# Iterated perturbation theory when the hybridisation does not vanish

## Premises

Take one localised level with interaction $U(n_\uparrow-\tfrac12)(n_\downarrow-\tfrac12)$, $U>0$, a form that absorbs the Hartree shift $U/2$. The level exchanges electrons with a bath described by the hybridisation function $\Delta(z)$. The state is paramagnetic and the bath is particle–hole symmetric, $\Delta(-z)=-\Delta(z)$, so the level is half filled.

Set $\hbar=k_B=1$, $\beta=1/T$ and $z=i\omega$, with Matsubara frequencies $\omega=(2m+1)\pi/\beta$ for integer $m$. The level's Green's function is $G(\tau)=-\langle T_\tau d(\tau)d^\dagger(0)\rangle$, with transform $G(z)=\int_0^\beta e^{z\tau}G(\tau)\,d\tau$. The Weiss field $G_0$ and the self-energy $\Sigma$ are defined by

$$G_0^{-1}=z-\Delta,\qquad G^{-1}=G_0^{-1}-\Sigma .$$

Iterated perturbation theory (IPT) keeps the second-order diagram. Symmetry gives $G_0(\beta-\tau)=G_0(\tau)$, so

$$\Sigma(\tau)=U^2G_0(\tau)^2G_0(\beta-\tau)=U^2G_0(\tau)^3. \tag{1}$$

## Where the assumption enters

Assume $\Delta=0$. Then $G_0=1/z$, the transform of the constant $-\tfrac12$. Equation (1) gives the constant $-U^2/8$, whose transform is $U^2/(4z)$.

The isolated level has poles of equal weight at $\pm U/2$:

$$G_{\rm at}=\frac{1/2}{z-U/2}+\frac{1/2}{z+U/2}=\frac{1}{z-U^2/(4z)} .$$

Its self-energy is also $U^2/(4z)$, so IPT reproduces the atom. The assumption entered by making $G_0(\tau)$ constant.

## The first correction

Restore $\Delta$ and write $G_0(\tau)=-\tfrac12+g(\tau)$. Equation (1) becomes

$$\Sigma(\tau)=U^2\left(-\tfrac18+\tfrac34g-\tfrac32g^2+g^3\right).$$

Expanding $1/(z-\Delta)$ gives $g(z)=\Delta/z^2+O(\Delta^2)$. For $|g(\tau)|\ll\tfrac12$, keep the linear term. The IPT self-energy is then

$$\Sigma(z)=\frac{U^2}{4z}\,(1+r),\qquad r=\frac{3\Delta(z)}{z}. \tag{2}$$

The factor 3 counts the three propagators into which the bath can be inserted.

## Size on the Bethe lattice

On the Bethe lattice with infinite coordination and half bandwidth $D$, dynamical mean-field theory requires $\Delta=D^2G/4$. To lowest order in $D^2$, replace $G$ by $G_{\rm at}$:

$$r=-\frac{3D^2}{U^2+4\omega^2}. \tag{3}$$

Since $r$ vanishes as $\omega\to\infty$, the tail $U^2/(4z)$ is unchanged. For $U=2D$ and $T\to0$, where $\omega$ becomes continuous, the correction is:

| Frequency | Reduction of $\lvert\Sigma\rvert$ at first order |
|---|---|
| $\omega\to0$ | 75 % |
| $\omega=D$ | 37.5 % |
| $\omega=3D$ | 7.50 % |

## Higher orders at low frequency

Take $T\to0$ and suppose that $G$ has a gap around zero energy. Then $\Delta$ is linear at small $z$, and $G_0$ has an isolated pole $w/z$ with $0<w\le1$.

For $1/\text{gap}\ll\tau\le\beta/2$, $G_0(\tau)$ tends to $-w/2$. Equation (1) therefore gives $\Sigma\simeq U^2w^3/(4z)$ at small $z$, and hence $G\simeq-4z/(U^2w^3)$.

With $\lambda=D^2/U^2$, self-consistency gives $\Delta\simeq-\lambda z/w^3$. Inserting this in $G_0$ yields $1/w=1+\lambda/w^3$, or

$$w^2(1-w)=\lambda. \tag{4}$$

The root that starts from the atom is $w=1-\lambda-2\lambda^2-\dots$, so the pole of $\Sigma$ carries the relative weight

$$w^3=1-3\lambda-3\lambda^2-\dots$$

The linear term reproduces (3) at $\omega\to0$. At $U=2D$, where $\lambda=0.25$, the quadratic term removes a further 18.75 % of the atomic weight.

The left side of (4) peaks at $w=2/3$ with the value $4/27\approx0.148$. A gapped solution thus requires

$$U\ge\frac{3\sqrt3}{2}D\approx2.60\,D .$$

The setting $U=2D$ lies below this bound. There the first correction removes 75 % of the atomic pole, and the self-consistent IPT equations at zero temperature have no gapped solution.

The pole of $\Sigma$ loses weight faster than its first- and second-order expansions predict, and the gapped solution ends with a vertical tangent at $w^3=0.296$, where first order still gives 0.556. The curves show the relative weight $w^3$ at $T\to0$, from the root of (4) that starts from the atom, and the two expansions, for $\lambda$ from zero up to the limiting value 0.148.

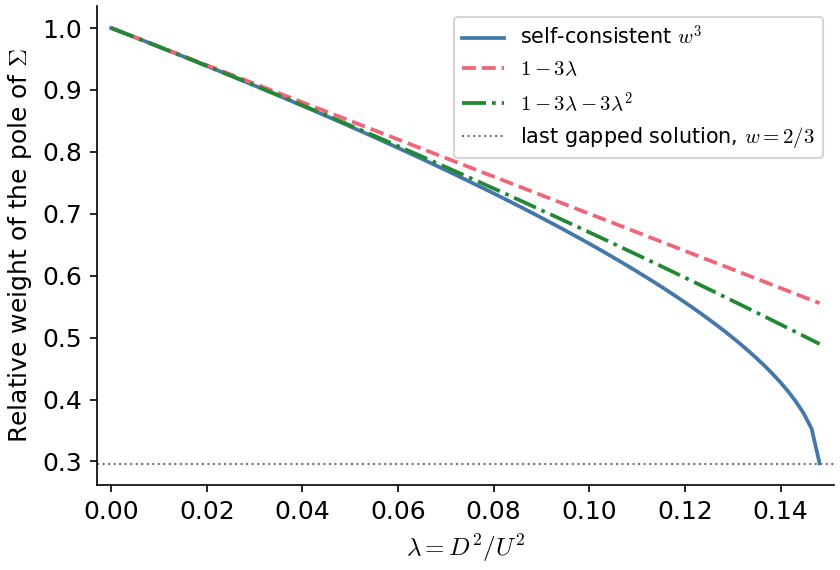

